# Why are the levels of an asymmetric top eigenvalues of the Lamé equation?

## Question

I can find the levels of a rigid rotor with $H=AJ_a^2+BJ_b^2+CJ_c^2$ by diagonalising a matrix of size $2J+1$. I have read that the same levels follow from the Lamé equation, and I cannot see how. The top has three Euler angles, whereas the Lamé equation has a single variable and an elliptic function for a potential.

How does the separation go, step by step? Why should the solutions be polynomials, and why are there $2J+1$ of them? And what becomes of the classical separatrix $E=BJ(J+1)$ in this picture? A worked example with levels on both sides of it would help.

## Answer

With $k^2=(B-C)/(A-C)$, the levels are $E=CJ(J+1)+(A-C)h$, where $h$ runs over the eigenvalues that belong to the $2J+1$ polynomial solutions of

$$w''+\left[h-J(J+1)\,k^2\,\mathrm{sn}^2(u,k)\right]w=0 .$$

At the separatrix, $h$ equals the height of the potential barrier in this equation. Here is the derivation.

### 1. Premises and conventions

- The body is rigid and free, with three different principal moments of inertia $I_a<I_b<I_c$. The axes $a,b,c$ are right-handed.
- Angular momenta are measured in units of $\hbar$. The constants $A=\hbar^2/2I_a$, $B=\hbar^2/2I_b$ and $C=\hbar^2/2I_c$ are energies, with $A>B>C$.
- The wave function is a single-valued function of the orientation, so $J$ is a non-negative integer. No spin and no exchange symmetry of the nuclei are included.
- The letter $h$ denotes a dimensionless separation constant, and $N=J(J+1)$.

Eliminating $J_c^2=\mathbf J^2-J_a^2-J_b^2$ from the Hamiltonian gives

$$H=C\,\mathbf J^2+(A-C)\left(J_a^2+k^2J_b^2\right),\qquad k^2=\frac{B-C}{A-C}. \tag{1}$$

The complementary modulus $k'$ is defined by $k'^2=1-k^2=(A-B)/(A-C)$. Both $k$ and $k'$ lie strictly between 0 and 1.

### 2. From three Euler angles to a sphere

The body components of the angular momentum obey $[J_a,J_b]=-iJ_c$ and its cyclic versions, and they commute with the components along space-fixed axes. By the Peter–Weyl theorem, the states of given $J$ split into $2J+1$ multiplets, labelled by the space-fixed projection $M$. Each multiplet has dimension $2J+1$, and the body components act on it irreducibly. Since $H$ is built from the body components, it has the same matrix in every multiplet. It is enough to solve for one multiplet; each level is then repeated for every $M$.

The operators $-J_a,-J_b,-J_c$ obey the ordinary commutation rules, with $+i$. An irreducible representation of those rules is fixed by its dimension, up to a unitary transformation. We may therefore replace these operators by the components of

$$\mathbf L=-i\,\mathbf r\times\nabla ,\qquad \mathbf r=(x_a,x_b,x_c),$$

acting on the spherical harmonics of degree $J$. These are the homogeneous harmonic polynomials of degree $J$, restricted to an auxiliary unit sphere. The minus sign drops out of $H$, which is quadratic in the components.

The problem is now to find the functions $Y$ on the sphere with

$$\mathbf L^2Y=NY,\qquad \Lambda Y=hY,\qquad \Lambda=L_a^2+k^2L_b^2 . \tag{2}$$

By (1), each of them has the energy

$$E=CN+(A-C)\,h . \tag{3}$$

### 3. Sphero-conal coordinates

Write $s_1,c_1,d_1$ for the Jacobi functions $\mathrm{sn},\mathrm{cn},\mathrm{dn}$ of argument $u$ and modulus $k$. They start from the values $0,1,1$ at $u=0$ and satisfy

$$\begin{gathered}s_1'=c_1d_1,\qquad c_1'=-s_1d_1,\qquad d_1'=-k^2s_1c_1,\\ s_1^2+c_1^2=1,\qquad d_1^2=1-k^2s_1^2=k'^2+k^2c_1^2 .\end{gathered}\tag{4}$$

About $u=0$, the function $s_1$ is odd and the other two are even. About the quarter period $u=K$, the first positive zero of $c_1$, the function $c_1$ is odd and the other two are even. Write $s_2,c_2,d_2$ for the same functions of argument $v$ and modulus $k'$, with quarter period $K'$. The primes on $k'$ and $K'$ are labels; on a function, a prime is a derivative.

The sphero-conal coordinates are defined by

$$x_a=d_1s_2,\qquad x_b=c_1c_2,\qquad x_c=s_1d_2 . \tag{5}$$

The point lies on the unit sphere, because

$$(1-k^2s_1^2)s_2^2+(1-s_1^2)(1-s_2^2)+s_1^2(1-k'^2s_2^2)=1+(1-k^2-k'^2)s_1^2s_2^2=1 .$$

Differentiating (5) with the rules (4) gives the tangent vectors

$$\begin{aligned}\mathbf r_u&=\left(-k^2s_1c_1s_2,\;-s_1d_1c_2,\;c_1d_1d_2\right),\\ \mathbf r_v&=\left(d_1c_2d_2,\;-c_1s_2d_2,\;-k'^2s_1s_2c_2\right).\end{aligned}\tag{6}$$

Their scalar product is $s_1c_1d_1s_2c_2d_2\,(-k^2+1-k'^2)=0$, so the coordinates are orthogonal. For the length of the first, substitute $c_2^2=1-s_2^2$ and $d_2^2=1-k'^2s_2^2$:

$$|\mathbf r_u|^2=d_1^2-s_2^2\left[s_1^2\left(d_1^2-k^4c_1^2\right)+k'^2c_1^2d_1^2\right].$$

The square bracket equals $k'^2s_1^2(1+k^2c_1^2)+k'^2c_1^2(1-k^2s_1^2)=k'^2$. Hence $|\mathbf r_u|^2=\rho$, where

$$\rho=d_1^2-k'^2s_2^2=d_2^2-k^2s_1^2=k^2c_1^2+k'^2c_2^2 . \tag{7}$$

The exchange of $u$ with $v$, $k$ with $k'$ and $a$ with $c$ leaves (5) and (7) unchanged, so $|\mathbf r_v|^2=\rho$ as well. The line element is $\rho\,(du^2+dv^2)$ and the area element is $\rho\,du\,dv$. In the rectangle $|u|<K$, $|v|<K'$ we have $\rho>0$, so $(u,v)$ are valid coordinates near each of its points.

### 4. The two operators in these coordinates

The gradient along the sphere is $(\mathbf r_u\partial_u+\mathbf r_v\partial_v)/\rho$. The two tangent vectors have equal lengths and are perpendicular to each other and to $\mathbf r$. Therefore $\mathbf r\times\mathbf r_u=\mathbf r_v$ and $\mathbf r\times\mathbf r_v=-\mathbf r_u$. The signs are read off at $u=v=0$, where $\mathbf r$, $\mathbf r_u$ and $\mathbf r_v$ point along $b$, $c$ and $a$. It follows that

$$\mathbf L=-\frac{i}{\rho}\left(\mathbf r_v\,\partial_u-\mathbf r_u\,\partial_v\right). \tag{8}$$

Let $\psi$ be smooth, and let $\phi$ be a smooth test function that vanishes outside a small patch of the rectangle. Each component of $\mathbf L$ is Hermitian, so

$$\langle\phi|\Lambda\psi\rangle=\langle L_a\phi|L_a\psi\rangle+k^2\langle L_b\phi|L_b\psi\rangle .$$

Inserting (8), with subscripts for partial derivatives, gives

$$\langle\phi|\Lambda\psi\rangle=\int\frac{du\,dv}{\rho}\left[P\,\phi_u^*\psi_u+Q\,\phi_v^*\psi_v-R\left(\phi_u^*\psi_v+\phi_v^*\psi_u\right)\right].$$

The three coefficients follow from (6):

$$\begin{aligned}P&=(\partial_vx_a)^2+k^2(\partial_vx_b)^2=d_2^2\left(d_1^2c_2^2+k^2c_1^2s_2^2\right),\\ Q&=(\partial_ux_a)^2+k^2(\partial_ux_b)^2=k^2s_1^2\left(d_1^2c_2^2+k^2c_1^2s_2^2\right),\\ R&=\partial_ux_a\,\partial_vx_a+k^2\,\partial_ux_b\,\partial_vx_b=(-k^2+k^2)\,s_1c_1d_1s_2c_2d_2=0 .\end{aligned}$$

The mixed term cancels because the modulus of the coordinates is the same $k$ that appears in $\Lambda$. The bracket common to $P$ and $Q$ is $d_1^2-s_2^2(d_1^2-k^2c_1^2)=d_1^2-k'^2s_2^2=\rho$. Thus

$$\langle\phi|\Lambda\psi\rangle=\int du\,dv\left[d_2^2\,\phi_u^*\psi_u+k^2s_1^2\,\phi_v^*\psi_v\right].$$

Now integrate by parts. The factor $d_2^2$ does not depend on $u$, the factor $s_1^2$ does not depend on $v$, and there are no boundary terms. The result must equal $\int\rho\,du\,dv\,\phi^*\Lambda\psi$ for every $\phi$, which identifies $\Lambda$. The same calculation for $\mathbf L^2$ sums over all three components with weight 1, so that $P=Q=\rho$ and $R=0$. We obtain

$$\Lambda=-\frac{d_2^2\,\partial_u^2+k^2s_1^2\,\partial_v^2}{\rho},\qquad \mathbf L^2=-\frac{\partial_u^2+\partial_v^2}{\rho}. \tag{9}$$

### 5. Separation

Equations (9) are two linear equations for $\partial_u^2$ and $\partial_v^2$. Using $\rho=d_2^2-k^2s_1^2$, they solve to

$$-\partial_u^2=\Lambda-k^2s_1^2\,\mathbf L^2,\qquad -\partial_v^2=d_2^2\,\mathbf L^2-\Lambda . \tag{10}$$

Apply these to a solution $Y$ of (2). As a function of $u$ at fixed $v$, it obeys the **Lamé equation**

$$w''+\left[h-Nk^2\,\mathrm{sn}^2(u,k)\right]w=0 . \tag{11}$$

As a function of $v$ at fixed $u$, it obeys the **partner equation**

$$z''+\left[N-h-Nk'^2\,\mathrm{sn}^2(v,k')\right]z=0 , \tag{12}$$

which is the Lamé equation with $k'$ in place of $k$ and $N-h$ in place of $h$. Since $Y$ is a polynomial in the functions (5), it is analytic for all real $u$ and $v$, and both equations extend from the rectangle to all real values.

It is convenient to measure the energy from $BN$. Define

$$\varepsilon=h-Nk^2=\frac{E-BN}{A-C}, \tag{13}$$

where the second form follows from (3) and $(A-C)k^2=B-C$. With $\mathrm{sn}^2=1-\mathrm{cn}^2$, the two equations become

$$w''+\left[\varepsilon+Nk^2c_1^2\right]w=0,\qquad z''+\left[-\varepsilon+Nk'^2c_2^2\right]z=0 . \tag{14}$$

### 6. Why the solutions are polynomials

The reflection $x_a\to-x_a$ leaves $L_a$ unchanged and reverses $L_b$ and $L_c$, and the other two reflections act likewise. All three commute with $\Lambda$ and $\mathbf L^2$. The eigenfunctions can therefore be chosen with parities $(-1)^\alpha,(-1)^\beta,(-1)^\gamma$ in $x_a,x_b,x_c$, where each exponent is 0 or 1. Call $(\alpha\beta\gamma)$ the *class*. A homogeneous polynomial of degree $J$ in a given class has the form

$$Y=x_a^\alpha x_b^\beta x_c^\gamma\,F(x_a^2,x_b^2,x_c^2),\qquad n=\tfrac12(J-\alpha-\beta-\gamma), \tag{15}$$

with $F$ homogeneous of degree $n$. A class occurs when $n$ is a non-negative integer.

By (4) and (5), each of $x_a^2,x_b^2,x_c^2$ is of first degree in $c_1^2$. At fixed $v$, then, $Y$ is $d_1^\alpha c_1^\beta s_1^\gamma$ times a polynomial of degree at most $n$ in $c_1^2$, and it has parity $(-1)^\gamma$ in $u$.

The coefficient in (11) is regular and even. An even solution is fixed by $w(0)$ and an odd one by $w'(0)$, so all solutions of one parity are multiples of a single function $w(u)$. Hence $Y=w(u)\,z(v)$: the product form is forced. The factor $z$ solves (12) with parity $(-1)^\alpha$, and the same argument fixes it up to a constant. We have

$$w=d_1^\alpha c_1^\beta s_1^\gamma\;p(c_1^2),\qquad z=s_2^\alpha c_2^\beta d_2^\gamma\;\tilde p(c_2^2), \tag{16}$$

with polynomials $p$ and $\tilde p$ of degree at most $n$. A nonzero solution of this form is called a **Lamé polynomial**.

This argument also shows that $J$, the class and $h$ determine $Y$ on the rectangle up to a constant factor. They then determine it everywhere, because a polynomial that vanishes on an open piece of the sphere vanishes on all of it. So *within one class no eigenvalue of $\Lambda$ is repeated*.

Next count the harmonics in a class. The polynomials (15) form a space of dimension $(n+1)(n+2)/2$. The Laplacian maps it into the polynomials of the same class and degree $J-2$, a space of dimension $n(n+1)/2$. By the rank–nullity theorem the kernel has dimension at least $n+1$. The Hermitian operator $\Lambda$ has a basis of eigenfunctions in this kernel. Each class therefore supplies *at least $n+1$ different values of $h$*, each with a Lamé polynomial.

### 7. A finite matrix for each class

It remains to show that every Lamé polynomial belongs to a level, and to compute $h$. Write the first of equations (14) as $Dw=\varepsilon w$, with $D=-d^2/du^2-Nk^2c_1^2$. Expand $w$ in the linearly independent functions

$$g_j=q\,c_1^{\,r},\qquad q=d_1^\alpha s_1^\gamma,\qquad r=\beta+2j,\qquad j=0,1,2,\dots$$

Put $\sigma=\alpha+\gamma$. The rules (4) give the three pieces of $g_j''$:

$$\begin{aligned}(c_1^r)''&=k'^2r(r-1)\,c_1^{r-2}+(k^2-k'^2)\,r^2c_1^r-k^2r(r+1)\,c_1^{r+2},\\ 2q'(c_1^r)'&=2r\left[\alpha k^2-\gamma k'^2-k^2\sigma c_1^2\right]q\,c_1^r,\\ q''&=\left[\alpha k^2-\gamma k'^2-k^2\sigma(\sigma+1)\,c_1^2\right]q .\end{aligned}$$

The last line is verified by differentiating each of the four cases $q=1,\ s_1,\ d_1,\ s_1d_1$. Add the pieces, use $\alpha^2=\alpha$ and $\gamma^2=\gamma$, and write $\ell=r+\sigma$ for the total degree of $g_j$. The result is

$$Dg_j=-k'^2r(r-1)\,g_{j-1}+\left[k'^2(r+\gamma)^2-k^2(r+\alpha)^2\right]g_j-k^2\left[N-\ell(\ell+1)\right]g_{j+1}. \tag{17}$$

At $j=0$ we have $r=0$ or $1$, so the first term vanishes and the recursion closes from below. If $g_j$ is the highest term of a polynomial solution, nothing can cancel the $g_{j+1}$ that it generates. Its coefficient must vanish, which requires $\ell(\ell+1)=J(J+1)$. Thus $\ell=J$ and $j=n$. Every Lamé polynomial has total degree $J$ and is an eigenvector of the tridiagonal matrix of $D$ on $g_0,\dots,g_n$.

Expansion along the last row shows that the characteristic polynomial of a tridiagonal matrix depends on its off-diagonal entries through the products of opposite pairs. In (17), the product that links $j$ and $j+1$ is $k^2k'^2(r+1)(r+2)[N-\ell(\ell+1)]$, which is positive for $j<n$. So $D$ has the same eigenvalues as the real symmetric tridiagonal matrix $S$ of size $n+1$ with

$$\begin{aligned}S_{jj}&=k'^2(r+\gamma)^2-k^2(r+\alpha)^2,\\ S_{j,j+1}=S_{j+1,j}&=kk'\sqrt{(r+1)(r+2)\left[N-\ell(\ell+1)\right]} .\end{aligned}\tag{18}$$

This matrix has at most $n+1$ different eigenvalues. Section 6 found at least $n+1$ that come from the rotor. The two sets therefore coincide, and the Lamé polynomials of a class, taken up to a constant factor, correspond one to one to its rotor levels.

### 8. The count and the result

For even $J$, the class $(000)$ has $J/2+1$ members, and the classes $(110)$, $(101)$, $(011)$ have $J/2$ each. For odd $J$, the classes $(100)$, $(010)$, $(001)$ have $(J+1)/2$ members each, and $(111)$ has $(J-1)/2$. In both cases the total is $2J+1$.

For a free rigid top with $A>B>C$ and any integer $J\ge0$, the $2J+1$ Lamé polynomials thus give all the levels:

$$\boxed{E=CJ(J+1)+(A-C)\,h=BJ(J+1)+(A-C)\,\varepsilon}\tag{19}$$

Here $\varepsilon$ runs over the eigenvalues of the matrices (18).

The partner equation adds no further condition. By (16), its matrix follows from (18) on exchanging $k$ with $k'$ and $\alpha$ with $\gamma$. That reverses the diagonal and keeps the off-diagonal entries. Changing the sign of every second basis vector then turns the matrix into $-S$, whose eigenvalues are the values $-\varepsilon$ required by (14).

For $J=1$ and $J=2$, the classes with $n=0$ have $h=Nk^2+S_{00}$:

| $J$ | Class | $w$ | $h$ | $E$ |
|---|---|---|---|---|
| 1 | (100) | $\mathrm{dn}\,u$ | $k^2$ | $B+C$ |
| 1 | (010) | $\mathrm{cn}\,u$ | $1$ | $A+C$ |
| 1 | (001) | $\mathrm{sn}\,u$ | $1+k^2$ | $A+B$ |
| 2 | (110) | $\mathrm{dn}\,u\;\mathrm{cn}\,u$ | $1+k^2$ | $A+B+4C$ |
| 2 | (101) | $\mathrm{dn}\,u\;\mathrm{sn}\,u$ | $1+4k^2$ | $A+4B+C$ |
| 2 | (011) | $\mathrm{cn}\,u\;\mathrm{sn}\,u$ | $4+k^2$ | $4A+B+C$ |

The class $(000)$ of $J=2$ has $n=1$, and (18) gives $\varepsilon^2-4(k'^2-k^2)\varepsilon-12k^2k'^2=0$. Its roots correspond to $h=2(1+k^2)\pm2\sqrt{1-k^2k'^2}$, that is,

$$E=2(A+B+C)\pm2\sqrt{(A-C)^2-(A-B)(B-C)} .$$

### 9. The separatrix

Treat $\mathbf J$ for a moment as a classical vector in the body frame, with squared length $N$. Both $N$ and $E$ are conserved, and (1) and (13) give

$$\varepsilon=k'^2J_a^2-k^2J_c^2 .$$

For $\varepsilon>0$ the component $J_a$ cannot pass through zero, and $\mathbf J$ circles one end of the $a$ axis. For $\varepsilon<0$ the same holds for $J_c$ and the $c$ axis. The boundary $\varepsilon=0$, or $E=BN$, consists of the two great circles $k'J_a=\pm kJ_c$, which cross on the $b$ axis. This is the separatrix.

Now read (11) and (12), for $J\ge1$, as Schrödinger equations in periodic potentials. The first has barriers of height $Nk^2$, with a top at $u=K$. The second has barriers of height $Nk'^2$, with a top at $v=K'$. Equations (14) show three cases:

- **Below the separatrix**, the Lamé equation has a classically forbidden interval around $u=K$, and the partner has none.
- **Above the separatrix**, the partner has a forbidden interval around $v=K'$, and the Lamé equation has none.
- **On the separatrix**, $h=Nk^2$ and $N-h=Nk'^2$, so both equations are at their barrier tops together.

The spacing of two levels can be expressed by their wave functions at a barrier top. Take Lamé polynomials $w_0$ and $w_1$ with the same $J$ and $\gamma$, the subscript being the value of $\beta$. From (14),

$$\left(w_0'w_1-w_0w_1'\right)'=(\varepsilon_1-\varepsilon_0)\,w_0w_1 .$$

The bracket on the left vanishes at $u=0$, because the two functions have the same parity there. At $u=K$ the symmetries stated in section 3 give $w_0'=0$ and $w_1=0$. Integration yields

$$(\varepsilon_1-\varepsilon_0)\int_0^Kw_0w_1\,du=-w_0(K)\,w_1'(K). \tag{20}$$

For two levels with the same $J$ and $\alpha$ and opposite $\beta$, the partner equation gives in the same way

$$(\varepsilon_0-\varepsilon_1)\int_0^{K'}z_0z_1\,dv=-z_0(K')\,z_1'(K'). \tag{21}$$

Below the separatrix, (20) ties the splitting of a pair with common $\gamma$ to amplitudes inside the forbidden interval. Above it, (21) does so for a pair with common $\alpha$.

### 10. Numerical illustration: levels near the separatrix

Take a model process-gas molecule, a rigid top with the assumed constants $A$ = 28 GHz, $B$ = 9 GHz and $C$ = 8 GHz. Energies are quoted as frequencies, that is, divided by $2\pi\hbar$. All numbers below belong to this model.

The modulus is given by $k^2$ = 0.050. For $J$ = 20 we have $N$ = 420, and the separatrix lies at $h=Nk^2$ = 21.0, or $E=BN$ = 3780 GHz. The class $(000)$ has a matrix (18) of size 11, and the other three classes have matrices of size 10. Their eigenvalues give 41 levels, of which the lowest thirteen are:

| Level | Class | $h$ | $E-BN$ (GHz) |
|---|---|---|---|
| 1 | (000) | 4.3026 | -333.947 |
| 2 | (110) | 4.3099 | -333.802 |
| 3 | (101) | 12.1786 | -176.428 |
| 4 | (011) | 12.3683 | -172.634 |
| 5 | (000) | 18.0206 | -59.588 |
| 6 | (110) | 19.5677 | -28.645 |
| 7 | (101) | 22.1494 | 22.987 |
| 8 | (011) | 26.8794 | 117.587 |
| 9 | (000) | 27.4218 | 128.436 |
| 10 | (110) | 35.5117 | 290.233 |
| 11 | (101) | 35.5613 | 291.225 |
| 12 | (011) | 46.0642 | 501.285 |
| 13 | (000) | 46.0668 | 501.337 |

The matrix of size $2J+1$ from the question provides an independent check. In the basis of eigenstates of $L_a$, with eigenvalues $\mu=-J,\dots,J$, the ladder operators give

$$\begin{aligned}\langle\mu|H|\mu\rangle&=A\mu^2+\tfrac12(B+C)(N-\mu^2),\\ \langle\mu+1|H|\mu-1\rangle&=\tfrac14(B-C)\sqrt{[N-\mu(\mu-1)][N-\mu(\mu+1)]} .\end{aligned}$$

Diagonalising this symmetric matrix reproduces the energies in the table.

Six levels lie below the separatrix. They form the pairs (1, 2), (3, 4) and (5, 6), each with a common $\gamma$ and opposite $\beta$, as in (20). Their splittings are 0.145 GHz, 3.79 GHz and 30.9 GHz, growing as $h$ approaches the barrier top of the Lamé equation.

Level 7 is the first above the separatrix. It lies 51.6 GHz above level 6 and 94.6 GHz below level 8. Both gaps exceed the splitting of every pair in the table.

The next six levels form the pairs (8, 9), (10, 11) and (12, 13), each with a common $\alpha$ and opposite $\beta$, as in (21). Their splittings are 10.8 GHz, 0.992 GHz and 0.0518 GHz, shrinking as $N-h$ sinks below the barrier top of the partner equation. In this model the pairing thus passes from common $\gamma$ to common $\alpha$ at $E=BJ(J+1)$, with level 7 left unpaired between the two series.

The change of pairing at the separatrix can be followed level by level if $B$ is varied: the figure shows $E-BN$ for levels 5 to 10, from the matrices (18), at fixed $A$ = 28 GHz, $C$ = 8 GHz and $J$ = 20. As $B$ grows, the levels sink through the separatrix and change partners near it, so that the pairs (6, 7) and (8, 9) with common $\alpha$ open up and the pairs (5, 6), (7, 8) and (9, 10) with common $\gamma$ form. At the value of the table, $B$ = 9 GHz, level 7 has left level 6 and has not yet joined level 8.

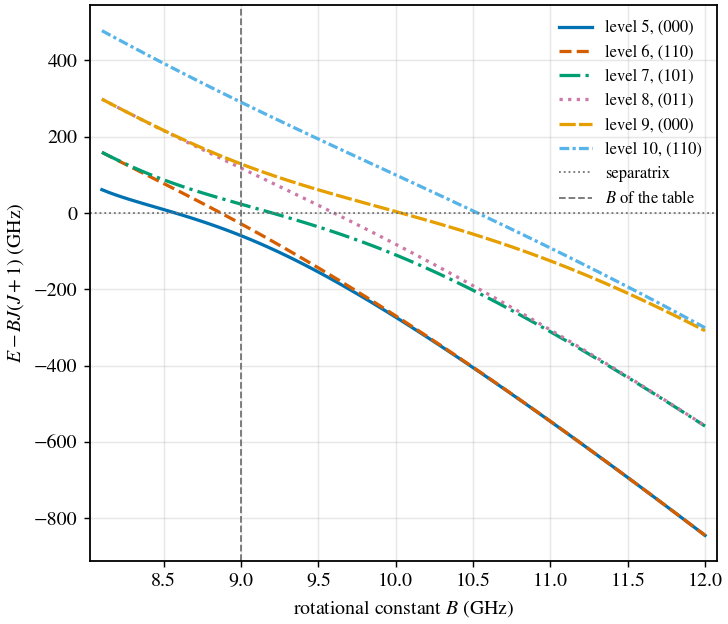

